SOLUTION KEY: How much does the uniqueness of gas equilibrium owe to ideality?

QUESTION (20 points)
A silicon-deposition process gas contains SiCl₄ (1), SiHCl₃ (2), SiCl₂ (3), HCl (4) and H₂ (5) at T = 1000 K. No solid forms. The feed is a = 1 mol SiCl₄ and h = 9 mol H₂. The volume V is fixed so that the unreacted feed, taken as ideal, would have the pressure p₀ = 100 kPa.
(a) Prove that an ideal gas has exactly one equilibrium composition, and locate the use of ideality.
(b) Derive the first correction for interacting molecules and a condition under which uniqueness survives.
(c) Derive the shift of equilibrium for a simple attraction.
(d) Evaluate the corrections.

Conventions: nᵢ are amounts in mol, n is their sum, and R is the gas constant. Element conservation reads A n = b, with b ≠ 0. Every species contains at least one element, and some composition with all nᵢ > 0 satisfies the conservation law.

(a) IDEAL GAS (6 points)
With standard chemical potentials μᵢ° at concentration c°, the Helmholtz energy is

F₀ = Σ nᵢ [μᵢ° + RT ln(nᵢ/(c°V)) − RT].

Its second derivatives at fixed T and V are

∂²F₀/∂nᵢ∂nⱼ = RT δᵢⱼ/nᵢ.

This is where ideality enters: without interactions, μᵢ depends on no other amount nⱼ, so the matrix is diagonal and positive.

Existence. The set A n = b, nᵢ ≥ 0 is closed and bounded, and F₀ is continuous on it, so a minimum exists. Suppose a species were absent there. A step of length s towards an all-positive composition would give a slope containing RT ln s, which tends to −∞ as s → 0. F₀ would fall, so the minimum has all nᵢ > 0.

Uniqueness. F₀ is strictly convex, so two minima are impossible. At a positive composition, stationarity under every reaction is the set of mass-action equations. A positive solution of them is a stationary point of a convex function, hence the minimum. The equations therefore have exactly one positive solution.

At fixed T and p the Gibbs energy replaces F₀. For a change z with sum Z its quadratic form is

RT [Σ zᵢ²/nᵢ − Z²/n] = RT Σ nᵢ (zᵢ/nᵢ − Z/n)².

It vanishes for z proportional to n. A nonzero change of this kind violates A z = 0, because A n = b ≠ 0. The form is thus positive for every allowed nonzero z, and the same proof applies.

(b) FIRST CORRECTION (5 points)
Keep pair interactions through the second virial coefficients Bᵢⱼ = Bⱼᵢ, which depend on T:

p = RT [n/V + Σᵢⱼ Bᵢⱼ nᵢnⱼ/V²].

Since p = −∂F/∂V and the gas becomes ideal as V → ∞, integrating the extra pressure from V to ∞ gives

F = F₀ + (RT/V) Σᵢⱼ Bᵢⱼ nᵢnⱼ,
∂²F/∂nᵢ∂nⱼ = RT [δᵢⱼ/nᵢ + 2Bᵢⱼ/V].

The matrix is no longer diagonal, and negative Bᵢⱼ can lower its curvature. Let |Bᵢⱼ| ≤ β for all pairs. The Cauchy–Schwarz inequality gives Σ zᵢ²/nᵢ ≥ (Σ|zᵢ|)²/n, so the quadratic form of F is at least

RT (Σ|zᵢ|)² (1/n − 2β/V).

Uniqueness therefore survives if 2βn/V < 1 for every allowed composition. Existence survives too, because the slope of the added term is bounded and cannot cancel the divergence of RT ln s.

(c) SHIFT OF EQUILIBRIUM (5 points)
Two independent reactions span all changes allowed by conservation:

SiCl₄ + H₂ ⇌ SiHCl₃ + HCl, extent ξ₁
SiHCl₃ ⇌ SiCl₂ + HCl, extent ξ₂

n₁ = a − ξ₁, n₂ = ξ₁ − ξ₂, n₃ = ξ₂, n₄ = ξ₁ + ξ₂, n₅ = h − ξ₁.

Take as an assumed model Bᵢⱼ = −β for each pair of chlorine-bearing molecules, like or unlike, and zero for each pair containing H₂. With Q = n₁ + n₂ + n₃ + n₄ = a + n₄, the added energy is −RTβQ²/V. Each reaction raises Q by one mole per mole of extent, so both mass-action equations acquire the same factor:

n₂n₄/(n₁n₅) = K₁ e^θ, n₃n₄/(n₂V) = K₂ e^θ, θ = 2βQ/V.

Take logarithms and expand about the ideal solution. To first order in β,

M₁₁ δξ₁ + M₁₂ δξ₂ = θ, M₁₂ δξ₁ + M₂₂ δξ₂ = θ,

M₁₁ = 1/n₁ + 1/n₂ + 1/n₄ + 1/n₅,
M₁₂ = 1/n₄ − 1/n₂,
M₂₂ = 1/n₂ + 1/n₃ + 1/n₄,

with θ and all nᵢ taken at the ideal solution. Adding the two extents gives

δn₄ = θS, S = (1/n₁ + 4/n₂ + 1/n₃ + 1/n₅)/(M₁₁M₂₂ − M₁₂²).

M is positive definite, so S > 0: this attraction increases the amount of HCl.

The same S measures the loss of convexity. Along a reaction direction (η₁, η₂), the curvature is RT [ηᵀMη − (2β/V)(η₁ + η₂)²]. Cauchy–Schwarz in the metric M gives (η₁ + η₂)² ≤ S ηᵀMη, with equality in one direction. The largest fractional loss of curvature is therefore 2βS/V.

(d) NUMBERS (4 points)
Assumed model parameters are K₁ = 0.05, K₂ = 0.12 mol/m³ and β = 200 cm³/mol. The volume is V = (a + h)RT/p₀ = 0.831 m³.

For the ideal solution put w = n₄/a, y = n₃/a, r = h/a and k = K₂V/a. The second mass-action equation gives y = kw/(w + 2k), and the first becomes

w(w − 2y) = K₁(1 − w + y)(r − w + y).

Its root is w = 0.5507, and the ideal amounts are:

SiCl₄: 0.522 mol
SiHCl₃: 0.404 mol
SiCl₂: 0.0732 mol
HCl: 0.551 mol
H₂: 8.52 mol

These give S = 0.226 mol and θ = 7.46 × 10⁻⁴. The corrections are:

Largest fractional loss of curvature: 2βS/V = 1.09 × 10⁻⁴
Shift of HCl: δn₄ = 1.69 × 10⁻⁴ mol
Relative shift of HCl: δn₄/n₄ = 3.07 × 10⁻⁴

Both fractional corrections are below one thousandth in this model.

Uniqueness must be checked over all allowed compositions. Since n = a + h + ξ₂ and ξ₂ ≤ ξ₁ ≤ a, the total amount is at most 2a + h. Hence 2βn/V ≤ 0.00529, which is below 1, and the interacting model also has exactly one equilibrium. At the same T, feed and β, the condition from (b) guarantees this for

p₀ < (a + h)RT/[2β(2a + h)] = 18.9 MPa.

Above this pressure the condition gives no verdict: it is sufficient, and its failure does not prove that a second equilibrium exists.

The uniqueness check over all allowed compositions is plotted here against the feed pressure p₀, together with the largest fractional loss of curvature at the ideal equilibrium, for T = 1000 K, a = 1 mol, h = 9 mol, β = 200 cm³/mol and the same K₁ and K₂. Both rise with pressure, and the guarantee ends at the marked pressure, where the bound reaches 1. The loss at the ideal equilibrium is still far below 1 there, which shows how cautious the condition is at that composition.

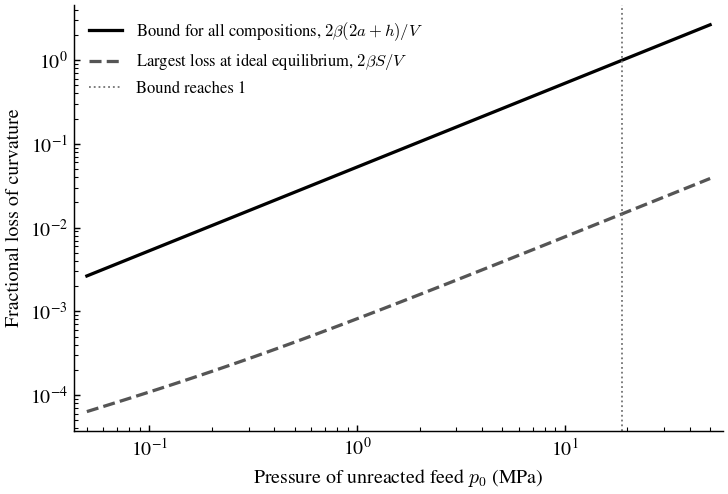

